Dear colleague,

An opaque powder layer whose two diffuse fluxes are absorbed at the rate $K$ and back-scattered at the rate $S$ has a reflectance $R_\infty$ that obeys

$$\frac{K}{S}=F(R_\infty),\qquad F(R)=\frac{(1-R)^2}{2R}.$$

One cell with two flux modes is enough to derive this remission function. The same cell gives the reflectance of a finite layer on a backing, with a changed thickness scale that can be written in closed form.

## Conventions and the model powder

Let $z$ point down into the powder, with the surface at $z=0$. $I$ is the diffuse flux going down and $J$ the diffuse flux going up, both counted positive. The reflectance is $R=J/I$ at the surface. $K$ and $S$ are rates per unit of layer thickness for these diffuse fluxes. The layer is uniform and laterally wide, the illumination is diffuse, scattering keeps the wavelength, nothing is emitted, and the surface adds no reflection of its own.

For the numbers, take titanium nitride powder diluted in barium sulfate as a model system at one fixed wavelength. Let $c$ be the volume fraction of the nitride. I assume $K=cK_1$, a diluent that does not absorb, and an $S$ that does not depend on $c$. The assumed parameters are $S=$ 40 mm$^{-1}$, $K_1=$ 1000 mm$^{-1}$ and $c=$ 1 percent. The numbers below therefore belong to this model and are not properties of the two compounds. They give $K=$ 10.0 mm$^{-1}$ and $K/S=$ 0.250.

Two abbreviations serve throughout:

$$a=1+\frac{K}{S},\qquad b=\sqrt{a^2-1}.$$

Here $a=$ 1.25 and $b=$ 0.750.

## One cell, two fluxes

Cut out a cell of thickness $h$, and write $k=Kh$ and $s=Sh$. Label the fluxes at its top with 0 and at its bottom with 1. The model lets the grains respond to the mean of the fluxes at the two faces,

$$\bar I=\tfrac12(I_0+I_1),\qquad \bar J=\tfrac12(J_0+J_1).$$

The two balances are then

$$I_1-I_0=-(k+s)\bar I+s\bar J,\qquad J_1-J_0=(k+s)\bar J-s\bar I.$$

The second has the opposite signs because $J$ travels towards smaller $z$.

Now look for a backing whose reflectance is unchanged when the cell is laid on it. This means $J_0=RI_0$ and $J_1=RI_1$, hence $\bar J=R\bar I$ and $J_1-J_0=R(I_1-I_0)$. Inserting the balances and dividing by $\bar I$ gives

$$R\,[-(k+s)+sR]=(k+s)R-s,$$

which is

$$sR^2-2(k+s)R+s=0\quad\Longrightarrow\quad \frac{k}{s}=\frac{(1-R)^2}{2R}.$$

The thickness $h$ cancels in $k/s=K/S$, so the remission function follows from a cell of finite thickness. The two roots are $a-b$ and $a+b$, and their product is 1. For $K>0$ the first lies below 1, and I call it

$$R_\infty=a-b.$$

In the model powder $R_\infty=$ 0.500.

You can check the energy balance by hand. With $h=$ 0.02 mm, also assumed, $k=$ 0.200 and $s=$ 0.800. Since $a-R_\infty=b$, the first balance becomes $I_1-I_0=-bs\bar I$, so

$$\frac{I_1}{I_0}=\frac{1-bs/2}{1+bs/2}.$$

For $I_0=1$ this gives $I_1=$ 0.538 and $J_1=$ 0.269. The net flux $I-J$ falls from 0.500 at the top to 0.269 at the bottom. The difference is 0.231, which equals the absorbed flux $k(\bar I+\bar J)$.

## The cell on any backing

Collect the fluxes in a column $v=(I,J)^T$ and define

$$m=\frac1b\begin{pmatrix}-a&1\\-1&a\end{pmatrix},\qquad m^2=1.$$

With $y=bs/2$ the balances read $v_1-v_0=y\,m\,(v_0+v_1)$. Take the cell thin enough that $0<y<1$; here $y=$ 0.300. Because $(1-ym)(1+ym)=1-y^2$,

$$v_1=\frac{(1+ym)^2}{1-y^2}\,v_0=\left(\cosh\theta+m\sinh\theta\right)v_0,\qquad \theta=2\,\mathrm{artanh}\frac{bs}{2}.$$

Since $m^2=1$, a stack of $N$ cells has the same form with $\theta$ replaced by $\Theta=N\theta$.

Let the stack lie on a backing of reflectance $R_g$, with $0\le R_g\le1$. Set $v_0=(1,R)^T$ and require $J=R_gI$ at the bottom. After multiplication by $b/\sinh\Theta$ this condition is

$$R_g\,(b\coth\Theta-a+R)=R\,b\coth\Theta-1+aR,$$

and therefore

$$R=\frac{1-R_g\,(a-b\coth\Theta)}{a-R_g+b\coth\Theta}.$$

For a single cell the hyperbolic function reduces to algebra:

$$b\coth\theta=\frac{1+b^2s^2/4}{s}.$$

Here this equals 1.36.

The approach to opacity follows from the ratio

$$u(R)=\frac{R-R_\infty}{R-1/R_\infty}.$$

The columns $(1,R_\infty)^T$ and $(1,1/R_\infty)^T$ are eigenvectors of $m$ with eigenvalues $-1$ and $+1$. The stack multiplies their amplitudes by $e^{-\Theta}$ and $e^{\Theta}$ on the way down, so that

$$u(R)=e^{-2\Theta}u(R_g).$$

Each added cell multiplies $u$ by $e^{-2\theta}=$ 0.290. Hence $R$ tends to $R_\infty$ from any backing, and this selects the smaller root. For a black backing, $R_g=0$, and a bright one with an assumed $R_g=$ 0.9, the model gives:

| Cells in the stack | $R$ on black | $R$ on bright |
|---|---|---|
| 1 | 0.3828 | 0.6431 |
| 2 | 0.4678 | 0.5445 |
| 4 | 0.4973 | 0.5038 |

## Comparison with the general statement

The continuous two-flux equations are

$$\frac{dI}{dz}=-(K+S)I+SJ,\qquad \frac{dJ}{dz}=(K+S)J-SI,$$

or $dv/dz=bS\,m\,v$. Their solution across a layer of thickness $d$ is

$$v(d)=\left[\cosh(bSd)+m\sinh(bSd)\right]v(0).$$

This is the matrix of the cell model with $\Theta=bSd$. The general layer formula is therefore

$$R=\frac{1-R_g\,[a-b\coth(bSd)]}{a-R_g+b\coth(bSd)}.$$

The remission function is the same in both descriptions because both have the eigenvectors of $m$. The difference lies in the thickness scale: one cell of thickness $h$ acts as a continuous layer of thickness $\theta/(bS)$. For our cell that is 0.02063 mm instead of 0.02 mm. It is larger because $\mathrm{artanh}\,y>y$ for $0<y<1$.

If a layer of fixed thickness $d$ is cut into $n$ cells, then

$$\Theta_n=2n\,\mathrm{artanh}\frac{bSd}{2n}\;\longrightarrow\;bSd\qquad(n\to\infty).$$

For $d=$ 0.02 mm the reflectances are:

| Cells in the same thickness | $R$ on black | $R$ on bright |
|---|---|---|
| 1 | 0.3828 | 0.6431 |
| 2 | 0.3791 | 0.6469 |
| 4 | 0.3782 | 0.6478 |
| continuous | 0.3779 | 0.6481 |

Without absorption the difference disappears. As $K\to0$, both $b\coth\theta$ and $b\coth(bSh)$ tend to $1/s$, and a layer of thickness $h$ on black reflects $s/(1+s)$ in either description. For the pure model diluent this is 0.444.

## What this means for your samples

**Thickness.** Use the continuous formula from here on. On a black backing the relation for $u$ gives

$$R_0=R_\infty\,\frac{1-e^{-2bSd}}{1-R_\infty^2e^{-2bSd}}.$$

This lies below $R_\infty$, and $F$ decreases for $0<R<1$. If you treat a finite layer on black as opaque, you therefore overestimate $K/S$. At $d=$ 0.02 mm you would infer 0.512 instead of 0.250. To keep the relative shortfall of $R_0$ below a chosen $\varepsilon$, you need

$$d>\frac{1}{2bS}\ln\frac{1-R_\infty^2+\varepsilon R_\infty^2}{\varepsilon}.$$

For $\varepsilon=$ 1 percent the model requires more than 0.0720 mm.

The reflectances on black and on bright close in on $R_\infty$ from opposite sides as the layer thickens. Both curves follow the continuous formula with $S=$ 40 mm$^{-1}$ and $K=$ 10.0 mm$^{-1}$, and the bright backing has $R_g=$ 0.9. The vertical line marks the thickness beyond which the relative shortfall on black is less than 1 percent.

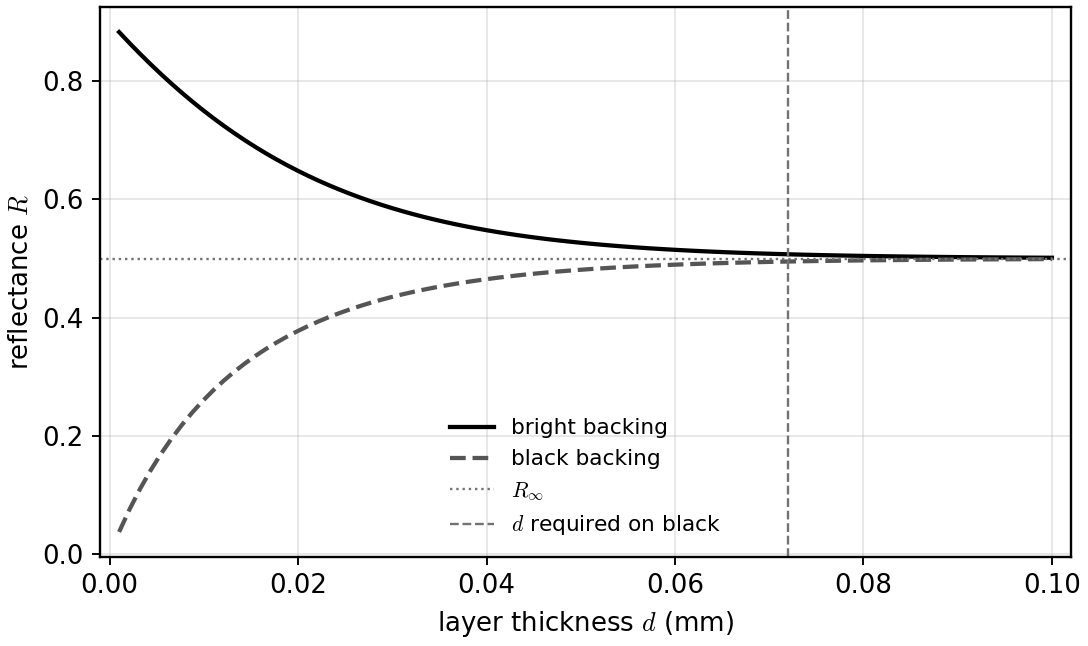

**Separating $K$ from $S$.** The opaque layer yields the ratio $K/S$, and thus $a$ and $b$. A second reading $R_0$, on a layer of known thickness $d$ over black, supplies the length scale:

$$S=\frac{1}{bd}\,\mathrm{artanh}\frac{bR_0}{1-aR_0}.$$

This is the black-backing formula solved for $S$. With the continuous value of $R_0$ from the table it returns the assumed $S$, and $K$ then follows as $(a-1)S$.

**Dilution.** With $K=cK_1$ and fixed $S$, the remission function is linear in the volume fraction, $F(R_\infty)=cK_1/S$, although $R_\infty$ is not:

| $c$ (percent) | $R_\infty$ | $F(R_\infty)$ |
|---|---|---|
| 0.25 | 0.703 | 0.0625 |
| 1.0 | 0.500 | 0.250 |
| 4.0 | 0.268 | 1.00 |

**Reading error.** Differentiating $F$ gives, to first order in a small absolute error $\delta R$ of the opaque reflectance,

$$\frac{\delta F}{F}=-\frac{1+R_\infty}{R_\infty(1-R_\infty)}\,\delta R.$$

For $\delta R=$ 0.01 and the $R_\infty$ of our mixture, $K/S$ changes by 6.00 percent in magnitude. The factor in front of $\delta R$ diverges at both ends of $0<R_\infty<1$. Its stationary points obey $R_\infty^2+2R_\infty-1=0$, which has one root in this interval, $R_\infty=\sqrt2-1$. There $F$ is also $\sqrt2-1$. If $\delta R$ has the same size at every dilution, the relative error of $K/S$ is therefore smallest at

$$c=(\sqrt2-1)\,\frac{S}{K_1}.$$

In the model mixture this is 1.66 percent by volume, with an opaque reflectance of 0.414.